# Energy-related and time-related capacitance for a power-law output capacitance

## Statement

Let the differential output capacitance of a switch depend on the voltage $v\ge 0$ across it as

$$C_{oss}(v)=K\,v^{-m},\qquad 0\le m<1,$$

with a constant $K>0$. Let $Q_{oss}$ be the charge delivered to the output terminals, and $E_{oss}$ the energy stored, when the voltage is raised from $0$ to $V$. Then

$$\boxed{\frac{E_{oss}}{Q_{oss}V}=\frac{1-m}{2-m}}$$

and the effective capacitances $C_{o(er)}$ (energy-related) and $C_{o(tr)}$ (time-related), both taken between $0$ and $V$, satisfy

$$\boxed{\frac{C_{o(er)}}{C_{o(tr)}}=\frac{2(1-m)}{2-m}}$$

For a linearly graded junction whose built-in potential is set to zero, $m=1/3$. The two ratios are then $2/5$ and $4/5$.

## Conventions

- $v$ is the reverse voltage, counted positive. $C_{oss}=dq/dv$ is the differential capacitance, with $q$ the charge delivered since $v=0$.
- $C_{o(er)}$ is the fixed capacitance that stores the same energy at $V$. From $E_{oss}=\tfrac12 C_{o(er)}V^2$ it follows that $C_{o(er)}=2E_{oss}/V^2$.
- $C_{o(tr)}$ is the fixed capacitance that a constant current $I$ charges from $0$ to $V$ in the same time. The switch needs the time $T=Q_{oss}/I$ and the fixed capacitance needs $C_{o(tr)}V/I$. Equating them gives $C_{o(tr)}=Q_{oss}/V$, in which $I$ has dropped out.

Dividing the two definitions gives, for any form of $C_{oss}(v)$,

$$\frac{C_{o(er)}}{C_{o(tr)}}=\frac{2E_{oss}}{Q_{oss}V}.$$

The second boxed result is therefore twice the first, and each derivation below needs to establish the first alone.

## Values for three exponents

| $m$ | Fixed charge density at distance $\lvert x\rvert$ from the junction plane | $E_{oss}/(Q_{oss}V)$ | $C_{o(er)}/C_{o(tr)}$ |
|---|---|---|---|
| $0$ | none (plate capacitor) | $1/2$ | $1$ |
| $1/3$ | proportional to $\lvert x\rvert$ | $2/5$ | $4/5$ |
| $1/2$ | constant | $1/3$ | $2/3$ |

The second column is derived in the second proof. Because

$$\frac{2(1-m)}{2-m}=1-\frac{m}{2-m},$$

the ratio of the capacitances equals 1 at $m=0$ and falls steadily as $m$ grows, towards 0 as $m\to1$.

## Worked case: a linearly graded GaN junction

The model is a planar junction normal to the $c$ axis, with the net fixed charge density $q_e a x$ on both sides of the plane $x=0$. Here $q_e$ is the elementary charge and $a$ the grading constant. The junction supplies the whole output capacitance, and its built-in potential is set to zero.

The static dielectric constant of GaN along $c$ is 10.4 (compiled value, Ioffe Institute). The grading constant $a=$ 4 × 10²⁰ cm$^{-4}$ and the area $A=$ 1 mm$^2$ are assumed. The final voltage is $V=$ 400 V.

With the permittivity $\varepsilon$ and the total depletion width $W$, the second proof gives for this profile

$$W=\left(\frac{12\,\varepsilon V}{q_e a}\right)^{1/3},\qquad C_{oss}(V)=\frac{\varepsilon A}{W}.$$

The charge and the energy follow from the first proof with $m=1/3$:

$$Q_{oss}=\tfrac32\,C_{oss}(V)\,V,\qquad E_{oss}=\tfrac35\,C_{oss}(V)\,V^2.$$

| Quantity | Value in the model |
|---|---|
| Depletion width $W$ | 4100 nm |
| Differential capacitance $C_{oss}(V)$ | 22.5 pF |
| Charge $Q_{oss}$ | 13.5 nC |
| Energy $E_{oss}$ | 2160 nJ |
| $C_{o(er)}$ | 26.9 pF |
| $C_{o(tr)}$ | 33.7 pF |
| $C_{o(er)}/C_{o(tr)}$ | 0.800 |

Both effective capacitances exceed the differential capacitance at $V$, by the factors $6/5$ and $3/2$. The assumed $a$ and $A$ set the size of the capacitances, but they cancel from the ratio.

## First proof: integration over the voltage

The charge delivered while the voltage rises from $v$ to $v+dv$ is $dq=C_{oss}(v)\,dv$. Integration gives

$$Q_{oss}=\int_0^V K v^{-m}\,dv=\frac{K\,V^{1-m}}{1-m}.$$

For $0<m<1$ the integrand diverges at $v=0$. The integral nevertheless converges, because the antiderivative $v^{1-m}/(1-m)$ tends to zero there.

The source that delivers $dq$ at voltage $v$ does the work $v\,dq$. Without loss in the capacitance, this work is stored:

$$E_{oss}=\int_0^V v\,K v^{-m}\,dv=\int_0^V K v^{1-m}\,dv=\frac{K\,V^{2-m}}{2-m}.$$

Division by $Q_{oss}V=K V^{2-m}/(1-m)$ removes both $K$ and the power of $V$:

$$\frac{E_{oss}}{Q_{oss}V}=\frac{K V^{2-m}}{2-m}\cdot\frac{1-m}{K V^{2-m}}=\frac{1-m}{2-m}.$$

This is the first boxed result. In terms of the differential capacitance at the final voltage, $C_{oss}(V)=KV^{-m}$, the two effective capacitances are

$$C_{o(er)}=\frac{2}{2-m}\,C_{oss}(V),\qquad C_{o(tr)}=\frac{1}{1-m}\,C_{oss}(V).$$

Their quotient is $2(1-m)/(2-m)$. $\blacksquare$

## Second proof: field energy of the charged junction

This proof starts from a distribution of fixed charge in space. It finds the charge, the voltage and the energy from the electric field of the final state, and the power law for the capacitance comes out as a result.

**Charge profile.** Let the net fixed charge density in a planar junction be

$$\rho(x)=q_e\,g\,\operatorname{sgn}(x)\,|x|^{p},\qquad p>-1,$$

with a constant $g>0$. In the depletion approximation the mobile carriers are absent for $|x|<w$ and neutralise the fixed charge for $|x|>w$. The layer has the total width $W=2w$, and the built-in potential is set to zero, so that $w=0$ at zero voltage.

**Field.** Gauss's law reads $dF/dx=\rho/\varepsilon$, and the field $F$ vanishes at $x=\pm w$. With $n=p+1>0$ the solution is

$$F(x)=-\frac{q_e g}{\varepsilon n}\left(w^{n}-|x|^{n}\right).$$

For $x>0$ its derivative is $q_e g x^{n-1}/\varepsilon$, and for $x<0$ it is $-q_e g|x|^{n-1}/\varepsilon$, as Gauss's law requires.

**Charge.** The carriers removed from the positive side expose, per unit area,

$$\sigma=\int_0^w q_e g\,x^{n-1}\,dx=\frac{q_e g\,w^{n}}{n}.$$

An equal and opposite charge is exposed on the other side. The charge that has passed through the terminals is $Q_{oss}=\sigma A$.

**Voltage.** The positive side lies above the negative side by

$$V=-\int_{-w}^{w}F\,dx=\frac{2q_e g}{\varepsilon n}\left(w^{n+1}-\frac{w^{n+1}}{n+1}\right)=\frac{2q_e g\,w^{n+1}}{\varepsilon(n+1)}.$$

**Exponent.** The differential capacitance per unit area is the quotient of two derivatives with respect to $w$:

$$\frac{d\sigma}{dV}=\frac{d\sigma/dw}{dV/dw}=\frac{q_e g\,w^{n-1}}{2q_e g\,w^{n}/\varepsilon}=\frac{\varepsilon}{2w}=\frac{\varepsilon}{W}.$$

Since $w\propto V^{1/(n+1)}$, the capacitance is proportional to $V^{-m}$ with

$$m=\frac{1}{n+1}=\frac{1}{p+2}.$$

As $n$ runs over all positive values, $m$ runs over the whole interval $0<m<1$. The constant profile $p=0$ has $m=1/2$. The linear profile $p=1$, with $g=a$, has $m=1/3$, and the voltage formula becomes $V=2q_e a w^3/(3\varepsilon)=q_e aW^3/(12\varepsilon)$. Solved for $W$, this is the width used in the worked case.

**Energy.** The field energy per unit area is

$$u=\frac{\varepsilon}{2}\int_{-w}^{w}F^2\,dx=\frac{q_e^2g^2}{\varepsilon n^2}\int_0^w\left(w^n-x^n\right)^2dx.$$

With $x=ws$ the remaining integral becomes

$$w^{2n+1}\int_0^1\left(1-2s^n+s^{2n}\right)ds=w^{2n+1}\left(1-\frac{2}{n+1}+\frac{1}{2n+1}\right)=\frac{2n^2\,w^{2n+1}}{(n+1)(2n+1)}.$$

Therefore

$$u=\frac{2q_e^2g^2\,w^{2n+1}}{\varepsilon(n+1)(2n+1)}.$$

**Field energy and stored work.** Differentiation gives

$$\frac{du}{dw}=\frac{2q_e^2g^2w^{2n}}{\varepsilon(n+1)}=\frac{2q_e g\,w^{n+1}}{\varepsilon(n+1)}\;q_e g\,w^{n-1}=V\,\frac{d\sigma}{dw}.$$

Each increment of field energy equals the work done by the source on the charge it delivers. Both vanish at $w=0$, so $E_{oss}=uA$.

**Ratio.** The product of charge and voltage per unit area is

$$\sigma V=\frac{2q_e^2g^2\,w^{2n+1}}{\varepsilon n(n+1)},$$

and hence

$$\frac{E_{oss}}{Q_{oss}V}=\frac{u}{\sigma V}=\frac{n}{2n+1}.$$

Insertion of $n=1/m-1=(1-m)/m$ gives $2n+1=(2-m)/m$, so the ratio is $(1-m)/(2-m)$.

**The case $m=0$.** A plate capacitor with spacing $d$ and uniform field magnitude $F$ has $\sigma=\varepsilon F$, $V=Fd$ and $u=\varepsilon F^2d/2$. The ratio $u/(\sigma V)$ is $1/2$, which is the value of $(1-m)/(2-m)$ at $m=0$. $\blacksquare$

## What each route assumes

**First proof.**

- The capacitance is a single-valued function of the voltage and follows $Kv^{-m}$ over the whole interval from $0$ to $V$.
- The capacitance itself dissipates nothing, so that the work $\int v\,dq$ is stored.
- No geometry, material or charge distribution enters. The exponent $m$ is a premise.

**Second proof.**

- The junction is planar, the permittivity is constant, and the depletion approximation holds with a layer that has zero width at zero voltage.
- The fixed charge density is odd in $x$ and follows a power of $|x|$ throughout the layer. The case $m=0$ rests on the plate capacitor instead.
- The energy is that of the electric field in the final state. The exponent $m$ is a consequence of the charge profile.

The first proof thus covers any structure with the stated voltage dependence. The second covers a specific family of junctions and shows where their charge and energy reside.

## Consequences

**Mean voltage during charging.** Under a constant current the charge grows as $q=Q_{oss}\,t/T$. Since $q\propto v^{1-m}$, the voltage follows

$$v(t)=V\left(\frac{t}{T}\right)^{1/(1-m)}.$$

The stored energy is $I\int_0^T v\,dt=Q_{oss}\bar v$, where $\bar v$ is the time average of the voltage. Hence $\bar v/V=(1-m)/(2-m)$. For $m=1/3$ the voltage rises as $t^{3/2}$ and its mean is $2/5$ of its final value. In the worked case a current of 2 A gives $T=$ 6.74 ns.

**Loss when charging from a fixed supply.** A supply held at $V$ charges the capacitance from $0$ to $V$ through a series resistor. The supply delivers the energy $Q_{oss}V$, and the resistor dissipates the part that is not stored:

$$E_R=Q_{oss}V-E_{oss}=\frac{Q_{oss}V}{2-m}=\frac{E_{oss}}{1-m}.$$

The resistance does not appear. For $m=1/3$ the loss is $3/2$ of the stored energy, which is 3230 nJ in the worked case.

**Exponent from the two effective capacitances.** Let $\kappa=C_{o(er)}/C_{o(tr)}$. Solving $\kappa(2-m)=2(1-m)$ for $m$ gives

$$m=\frac{2(1-\kappa)}{2-\kappa}.$$

Under the power law, the two effective capacitances at one voltage therefore determine $m$.

## Linearly graded junction with a built-in potential

Let the potential across the depletion layer be $v+\psi_0$, with a constant built-in potential $\psi_0>0$ and the applied reverse voltage $v$. The capacitance of the linearly graded junction is then $K(v+\psi_0)^{-1/3}$, which is no longer a pure power of $v$. With $s=v/V$ and $r=\psi_0/V$, the energy ratio is

$$\eta(r)=\frac{E_{oss}}{Q_{oss}V}=\frac{\int_0^1 s\,(s+r)^{-1/3}ds}{\int_0^1 (s+r)^{-1/3}ds}.$$

In the numerator write $s=(s+r)-r$. Both integrals are then elementary, and

$$\eta(r)=\frac25\,\frac{(1+r)^{5/3}-r^{5/3}}{(1+r)^{2/3}-r^{2/3}}-r.$$

As $r\to0$ this tends to $2/5$, the result of the pure power law.

For $r>0$ the ratio lies between $2/5$ and $1/2$. It is the mean of $s$ with the weight $(s+r)^{-1/3}$. This weight decreases with $s$, so the mean lies below that of a constant weight, $1/2$. Relative to the weight $s^{-1/3}$ it carries the factor $[s/(s+r)]^{1/3}$, which increases with $s$, so the mean lies above $2/5$.

With an assumed $\psi_0=$ 3 V and $V=$ 400 V, the model gives $\eta=$ 0.4114 and $C_{o(er)}/C_{o(tr)}=2\eta=$ 0.8227. Both ratios lie 2.8 % above their values for zero built-in potential.

The final voltage $V$ is varied on a logarithmic axis, and the energy ratio $\eta$ of the linearly graded junction is plotted for the fixed built-in potential $\psi_0=$ 3 V and for $\psi_0=0$. With the built-in potential the ratio starts close to 1/2 at low voltage and falls towards the constant 2/5 of the pure power law as $V$ grows.

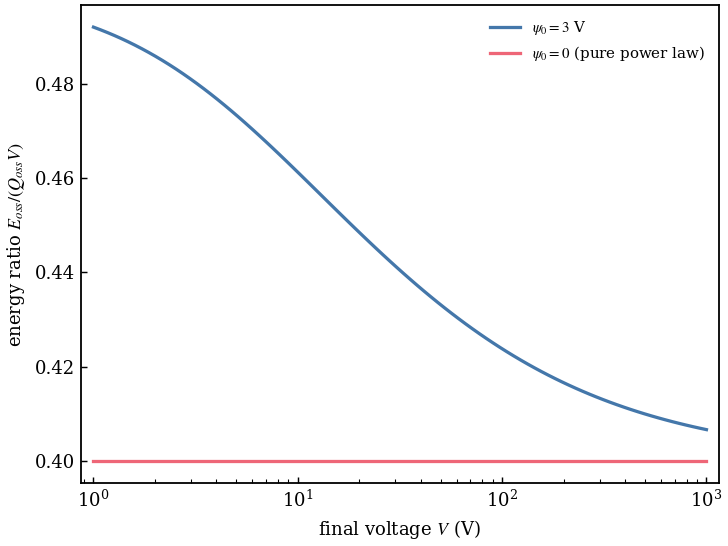

